# Charge-exchange ion energy spectrum in a Child sheath

## The result and its conventions

An $\mathrm{H_2^+}$ ion crosses a planar sheath in hydrogen gas and strikes the wafer. On the way it may take an electron from a gas molecule:

$$\mathrm{H_2^+(fast)+H_2(at\ rest)\;\to\;H_2(fast)+H_2^+(at\ rest)}.$$

The fast particle goes on as a neutral, and the field now accelerates a new ion from rest. The task is to find the energy distribution of the ions that reach the wafer.

The notation is as follows.

- $z$ is the distance from the sheath edge ($z=0$) towards the wafer ($z=s$), and $u=z/s$.
- $V_0>0$ is the voltage across the sheath, $e$ the elementary charge and $E$ the kinetic energy of an ion at the wafer. The scaled energy is $x=E/(eV_0)$.
- $L$ is the mean free path for charge exchange, and $a=s/L$.
- $f(x)\,dx$ is the fraction of *arriving ions* with scaled energy in $dx$. It is a distribution of flux, not of density.
- The delta function at $x=1$ counts with its full weight in an integral over $0\le x\le 1$.

The result to be derived is

$$f(x)=e^{-a}\,\delta(x-1)+\frac{3a}{4}(1-x)^{-1/4}\exp\!\left\{-a\left[1-(1-x)^{3/4}\right]\right\},\qquad 0\le x\le 1 .$$

The second term is called the continuum, $f_c(x)$ for $x<1$.

## The shared model

Both derivations use these premises.

1. The sheath is planar, and $V_0$ and $s$ stay fixed while a charge crosses it.
2. Ions enter at $u=0$ with zero kinetic energy.
3. Resonant charge exchange is the one kind of ion collision, and no ions are created by ionisation inside the sheath.
4. A new ion starts at rest.
5. $L$ does not depend on ion energy or position.
6. The potential is that of the collisionless Child sheath.

Premise 6 needs a formula. Write the potential as $\phi=-V_0\,h(u)$ with $h(0)=0$ and $h(1)=1$. Without collisions, an ion of mass $M$ has speed $\sqrt{2eV_0h/M}$ at $u$. At constant current density $J$, and with no electrons in the sheath, Poisson's equation becomes

$$h''=K\,h^{-1/2},\qquad K=\frac{J s^2}{\varepsilon_0V_0\sqrt{2eV_0/M}} .$$

The field vanishes at the sheath edge, so $h'(0)=0$.

> **Predict.** Try $h=u^{m}$. Which power $m$ balances the two sides?

The left side goes as $u^{m-2}$ and the right side as $u^{-m/2}$. Equal powers require $m-2=-m/2$, so $m=4/3$. Then $h''=\tfrac49u^{-2/3}=\tfrac49h^{-1/2}$, which fixes $K=4/9$. The Child potential is

$$\phi(u)=-V_0\,u^{4/3}.$$

> **Predict.** An ion is created at rest at $u$ and has no further collision. With what scaled energy does it arrive?

It gains the potential difference between $u$ and the wafer:

$$x=1-u^{4/3},\qquad\text{or}\qquad u=U(x)=(1-x)^{3/4}.$$

A later start gives a lower energy. The ion mass has dropped out of this relation.

## Derivation A: follow one charge

Route A follows a single positive charge from the sheath edge to the wafer. Several ions may carry it in turn. Each exchange passes the charge to a new ion at the same place, so one entering charge gives one arriving ion.

### Step 1. The chance of a free final stretch

In a path element $dz$ the chance of an exchange is $dz/L=a\,du$. By premise 5 it is the same for every ion and does not depend on earlier exchanges.

> **Predict.** What is the probability that no exchange happens between $u$ and the wafer?

Divide the stretch $1-u$ into $N$ equal pieces. To first order in $1/N$, each piece is passed without exchange with probability $1-a(1-u)/N$. The pieces are independent, so the probabilities multiply:

$$S(u)=\lim_{N\to\infty}\left[1-\frac{a(1-u)}{N}\right]^N=e^{-a(1-u)} .$$

### Step 2. Turn an energy question into a position question

Let $F(x)$ be the fraction of arriving ions with scaled energy at most $x$. Take $0\le x<1$, so that $U(x)>0$.

> **Predict.** Which event in the last part of the sheath decides whether the arrival energy is at most $x$?

The answer is an exchange anywhere in $U(x)\le u\le1$. There are two cases.

- If such an exchange occurs, the last one lies at $u\ge U(x)$. The arriving ion started there, and its energy is at most $x$.
- If none occurs, the arriving ion started at some $u<U(x)$, either in an earlier exchange or at the sheath edge. Its energy exceeds $x$.

The number of exchanges does not matter, because the arrival energy depends on the last starting point alone. Therefore

$$F(x)=1-S(U(x))=1-\exp\!\left\{-a\left[1-(1-x)^{3/4}\right]\right\},\qquad 0\le x<1 .$$

### Step 3. Find the jump

> **Predict.** Let $x$ approach 1 from below. Does $F$ reach 1?

It reaches $1-e^{-a}$. No ion arrives with more than $x=1$, so $F(1)=1$. The missing fraction $e^{-a}$ sits at $x=1$ and belongs to ions that crossed the whole sheath without exchange. A jump in $F$ of height $e^{-a}$ is a term $e^{-a}\delta(x-1)$ in $f$.

### Step 4. Differentiate

For $x<1$ the derivative of the bracket is

$$\frac{d}{dx}\left[1-(1-x)^{3/4}\right]=\frac34(1-x)^{-1/4}.$$

The chain rule gives

$$f_c(x)=F'(x)=\frac{3a}{4}(1-x)^{-1/4}\exp\!\left\{-a\left[1-(1-x)^{3/4}\right]\right\}.$$

Together with the jump this is the stated spectrum. Its total is $e^{-a}+(1-e^{-a})=1$.

## Derivation B: balance the flux and transform it

Route B follows no single charge. It writes a steady balance for the flux of ions at each position and energy, and solves it with a Laplace transform in energy.

### Step 1. The kinetic equation

Let $w$ be the kinetic energy at position $u$ in units of $eV_0$. Let $\Gamma(u,w)\,dw$ be the ion flux at $u$ with energy in $dw$, divided by the flux that enters the sheath. Between collisions the field gives

$$\frac{dw}{du}=h'(u)=\frac43u^{1/3}.$$

> **Predict.** Four processes change the flux in a small cell of position and energy. Which are they?

They are transport in position, acceleration in energy, loss of ions of energy $w$ by exchange, and creation of ions at $w=0$. The number of ions per unit length and energy is proportional to $\Gamma/v$ at speed $v$. Energy rises in time at a rate proportional to $v\,h'$. The speed cancels in the product, and the current along the energy axis is $h'\Gamma$. The steady balance is

$$\frac{\partial\Gamma}{\partial u}+h'(u)\frac{\partial\Gamma}{\partial w}=-a\,\Gamma+a\,N(u)\,\delta(w),\qquad N(u)=\int_{0^-}^{\infty}\Gamma\,dw .$$

Cold entry means $\Gamma(0,w)=\delta(w)$. There are no ions at $w<0$ and none at unbounded energy.

> **Predict.** Integrate the equation over all $w$. What happens to the total flux $N$?

The energy derivative integrates to zero, and the loss and creation terms cancel:

$$N'(u)=-aN+aN=0 .$$

Since $N(0)=1$, the flux is $N=1$ throughout the sheath. Charge exchange changes the energies and leaves the ion flux alone. The source is now known, and the equation is linear.

### Step 2. Remove the energy derivative

Define, for $p\ge0$,

$$G(u,p)=\int_{0^-}^{\infty}e^{-pw}\,\Gamma(u,w)\,dw .$$

> **Predict.** What does $\partial\Gamma/\partial w$ become under this transform?

Integration by parts gives $pG$, since the boundary terms vanish. The delta function at $w=0$ gives 1. The kinetic equation turns into an ordinary differential equation in $u$ for each $p$:

$$\frac{\partial G}{\partial u}+\left[a+p\,h'(u)\right]G=a,\qquad G(0,p)=1 .$$

### Step 3. Solve it

The integrating factor is $e^{au+ph(u)}$, because its logarithm has the derivative $a+ph'(u)$. Multiplication gives

$$\frac{\partial}{\partial u}\left[e^{au+ph(u)}G\right]=a\,e^{au+ph(u)} .$$

Integrate from 0 to $u$, use $G(0,p)=1$ and divide by the factor:

$$G(u,p)=e^{-au-ph(u)}+a\int_0^u e^{-a(u-t)}\,e^{-p[h(u)-h(t)]}\,dt .$$

At the wafer, with $h(u)=u^{4/3}$, this is

$$G(1,p)=e^{-a}e^{-p}+a\int_0^1e^{-a(1-t)}\,e^{-p(1-t^{4/3})}\,dt .$$

### Step 4. Read off the spectrum

> **Predict.** Which substitution turns the integral into a Laplace transform in energy?

Set $x=1-t^{4/3}$. Then $t=(1-x)^{3/4}$ and $dt=-\tfrac34(1-x)^{-1/4}dx$. The limits $t=0$ and $t=1$ become $x=1$ and $x=0$. The minus sign reverses them, which leaves

$$G(1,p)=e^{-a}e^{-p}+\int_0^1e^{-px}\,\frac{3a}{4}(1-x)^{-1/4}e^{-a[1-(1-x)^{3/4}]}\,dx .$$

The first term is the transform of $e^{-a}\delta(x-1)$. The second is the transform of the continuum. A finite distribution on $x\ge0$ is fixed by its Laplace transform, so $f(x)=\Gamma(1,x)$ is the stated spectrum.

### Step 5. Put the solution back

The same substitution at a general position gives, for $0<w<u^{4/3}$,

$$\Gamma(u,w)=\frac{3a}{4}\left(u^{4/3}-w\right)^{-1/4}\exp\!\left\{-a\left[u-\left(u^{4/3}-w\right)^{3/4}\right]\right\}.$$

The operator $\partial_u+h'\partial_w$ gives zero on any function of $u^{4/3}-w$. It acts on the remaining factor $e^{-au}$ and gives $-a\Gamma$, as the kinetic equation demands. At $w\to0^+$ the energy current is $h'(u)\Gamma(u,0^+)=\tfrac43u^{1/3}\cdot\tfrac{3a}{4}u^{-1/3}=a$. This equals the rate at which new ions are created.

## What each route assumes

Both routes need premises 1 to 6. They use them in different ways.

| Point | Route A | Route B |
|---|---|---|
| Object | One charge and its last starting point | The mean flux at each position and energy |
| Chance | Exchanges in separate path elements are independent | The mean loss per unit $u$ is $a\Gamma$ |
| Time | Fixed potential during one crossing; the entry rate may vary | Fixed potential and a steady entering flux |
| Constant $L$ | Makes $S(u)$ the same for every ion | Turns the loss term into $-aG$ |
| Potential | $h$ increases, so a later start means less energy | $h'$ enters the equation; $h$ increases, so the substitution can be inverted |
| Mathematics | Derivative of a distribution with a jump | Uniqueness of the Laplace transform |

Flux conservation also enters differently. In route A it is the statement that one charge in gives one ion out. In route B it follows from the energy integral of the kinetic equation.

> **Predict.** Is the Child potential still a solution of Poisson's equation once exchange takes place?

Compare the ion density at the wafer with its collisionless value at equal $J$, $V_0$ and $s$. Density is flux divided by speed, and speed is proportional to $\sqrt{x}$. The ratio is therefore

$$R=\left\langle x^{-1/2}\right\rangle=e^{-a}+\int_0^1\frac{f_c(x)}{\sqrt x}\,dx=e^{-a}+2\int_0^1f_c(y^2)\,dy ,$$

with $x=y^2$ in the last step. Every ion in the continuum has $x^{-1/2}>1$, so $R>1$ for $a>0$. For $a=$ 0.5 the ratio is $R=$ 1.37. The slow ions add space charge that the Child potential leaves out. Premise 6 is thus a separate assumption: the spectrum belongs to a prescribed potential, not to a self-consistent one.

## The hydrogen case

Take $s/L=$ 0.5, a sheath of 10 mm, a voltage of 1000 V and a gas temperature of 300 K. Let the charge-exchange cross-section have the assumed constant value $\sigma=$ 10⁻¹⁹ m². With $L=1/(n\sigma)$ for gas density $n$, and the ideal gas law, the pressure is

$$P=\frac{a\,k_BT}{\sigma s}.$$

This model gives $L=$ 20 mm and $P=$ 2.07 Pa. The spectrum in terms of $x$ depends on $a$ alone and does not use the assumed cross-section.

The full-energy peak holds a fraction $e^{-a}=$ 0.607 of the arriving ions, which is more than half. The continuum holds the other 0.393.

| $x$ | $f_c(x)$ | $F(x)$ |
|---|---|---|
| 0 | 0.375 | 0 |
| 1/4 | 0.366 | 0.0925 |
| 1/2 | 0.364 | 0.183 |
| 3/4 | 0.384 | 0.276 |

> **Predict.** Does the continuum rise or fall with energy?

Write $r=1-x$. Up to a constant, $\ln f_c=-\tfrac14\ln r+a\,r^{3/4}$. Its derivative in $r$ is zero at

$$r^{3/4}=\frac1{3a},\qquad x_{\min}=1-\left(\frac{1}{3a}\right)^{4/3}.$$

This point lies inside the spectrum if $a>1/3$, which holds here. The derivative in $r$ is negative below this $r$ and positive above it, so the point is a minimum. The continuum first falls with energy, reaches 0.363 at $x_{\min}=$ 0.418, and then rises. As $x\to1$ it diverges as $(1-x)^{-1/4}$, and the area under it stays finite.

The continuum $f_c(x)$ is plotted against the scaled energy $x$, up to just below $x=1$, for $a=$ 0.5, 1 and 2; the full-energy peak is left out. As $a$ grows, the low-energy end rises and the minimum moves towards higher energy. Each curve turns upwards again before $x=1$.

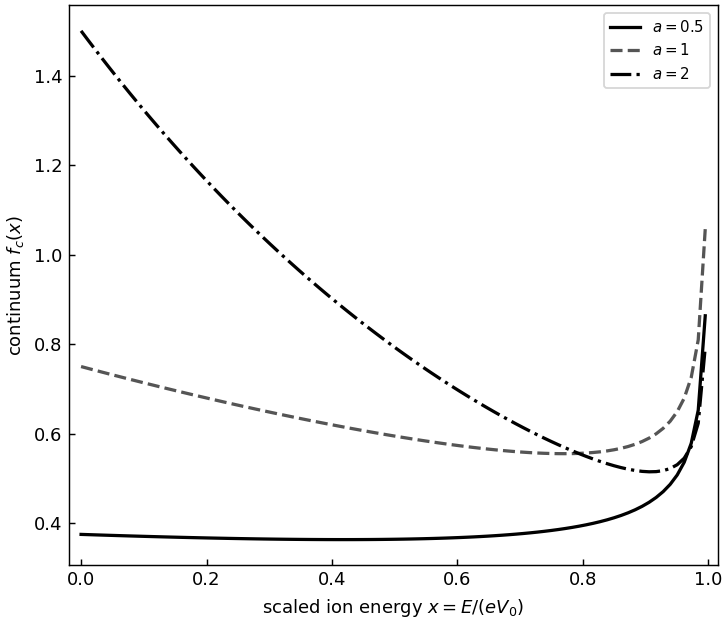

The mean arrival energy follows from $F$:

$$\langle x\rangle=\int_0^1[1-F(x)]\,dx=\int_0^1\exp\!\left\{-a\left[1-(1-x)^{3/4}\right]\right\}dx .$$

Its value is 0.814, or 814 eV per ion at the chosen voltage.

## Practice

**1. A uniform field.** Replace the Child potential by $h=u$ and keep the other premises. Predict the continuum before you calculate.

*Solution.* Now $x=1-u$, so $U(x)=1-x$ and $F(x)=1-e^{-ax}$ for $x<1$. The spectrum is $e^{-a}\delta(x-1)+a\,e^{-ax}$. Its continuum falls throughout. The rise towards $x=1$ in the Child sheath comes from the weak field near the sheath edge, where a wide range of starting points gives nearly the same energy.

**2. Energy of the fast neutrals.** How much energy do the fast molecules carry away per entering charge?

*Solution.* The field does work $eV_0$ on each charge that crosses. The arriving ion brings $eV_0\langle x\rangle$. A resonant exchange with a molecule at rest hands the full kinetic energy to the new neutral, so the neutrals receive $eV_0(1-\langle x\rangle)=$ 186 eV. On average there are $a$ exchanges per charge. The mean energy of a fast neutral when it forms is therefore 371 eV.

**3. Count the exchanges.** Recover the distribution of the last exchange point from the number $n$ of exchanges.

*Solution.* The number follows a Poisson law with mean $a$. Given $n$, the exchange points are independent and uniform in $u$, and the last one has the density $nu^{n-1}$. The sum is

$$\sum_{n=1}^{\infty}e^{-a}\frac{a^n}{n!}\,n\,u^{n-1}=a\,e^{-a}\sum_{k=0}^{\infty}\frac{(au)^k}{k!}=a\,e^{-a(1-u)} .$$

Multiplication by $|du/dx|=\tfrac34(1-x)^{-1/4}$ at $u=(1-x)^{3/4}$ gives $f_c(x)$ again.

**4. Set the peak to one half.** At fixed $s$, $T$ and $\sigma$, which pressure puts half of the arriving ions in the full-energy peak?

*Solution.* The condition $e^{-a}=1/2$ gives $a=\ln2$. Since $P$ is proportional to $a$, the model pressure is 2.87 Pa.